How far must a partial-wave expansion go before it is within 1 meV of its limit, without extrapolation? The case here is the second-order $1/Z$ energy of ground-state helium, nonrelativistic with a fixed nucleus. $E^{(2)}(L)$ includes orbital angular momenta up to $L$, with each partial wave radially complete. The energies drawn stop at $L=6$, well short of the answer.

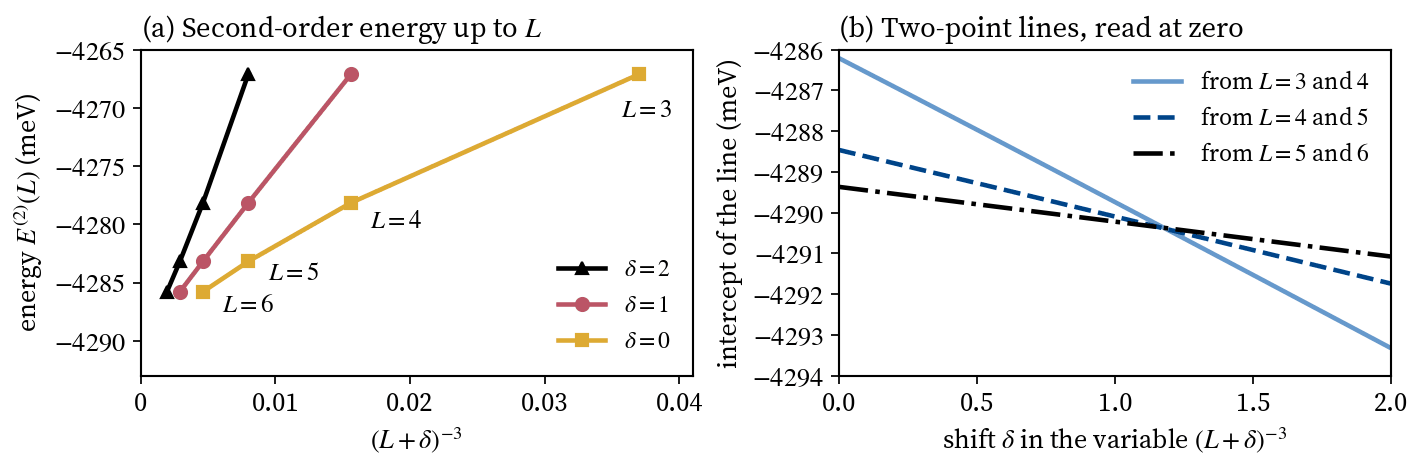

Start with the near-common crossing in panel (b). Four energies are being described by three parameters: a limit, an amplitude and a shift $\delta$. Two of the lines fix a crossing, and the third tests it by passing almost through the same point. Over $L=3$ to $6$, the missing energy therefore follows $(L+\delta)^{-3}$ closely, with $\delta=1.20\pm0.05$ read at the crossing.

The height of that crossing estimates the complete-basis limit. Subtract it from the height of the $L=3$ markers in panel (a). The gap is $\Delta_3=23.3\pm0.4$ meV. Anchoring at $L=3$ is deliberate: the same reading error would be a much larger fraction of the small gap left at $L=6$.

The missing energy at any higher $L$ is then

$$
\Delta_L\simeq\Delta_3\left(\frac{3+\delta}{L+\delta}\right)^3 .
$$

For the two candidates around the threshold,

$$
\Delta_{10}\simeq23.3\left(\frac{4.2}{11.2}\right)^3=1.23\ \text{meV},\qquad
\Delta_{11}\simeq23.3\left(\frac{4.2}{12.2}\right)^3=0.95\ \text{meV}.
$$

The gap contributes 1.7% to the uncertainty of $\Delta_{11}$ and the shift about 2.3%. Added linearly, they give $\Delta_{11}=0.95\pm0.04$ meV. **The first truncation within 1 meV is $L=11$**, and the reading error doesn't change that integer.

The model has its own uncertainty, because the fitted shift is an effective one. At large $l$ the increments fall as $(l+\tfrac12)^{-4}$, and summing them over $l>L$ gives a leading tail in $(L+1)^{-3}$. The excess of the crossing over $\delta=1$ absorbs higher-order terms at these modest $L$, so it shouldn't be carried unchanged to arbitrarily large $L$. Setting $\delta=1$ while keeping the same $\Delta_3$ gives 1.12 meV at $L=10$ and 0.86 meV at $L=11$. The threshold stays where it was. Direct summation of the partial waves gives 0.915 meV at $L=11$, between the two estimates.

This count belongs to the second-order term alone. A full configuration-interaction energy has a different tail amplitude: at $L=4$ it lies 5.6 meV above its limit, against 12.2 meV here.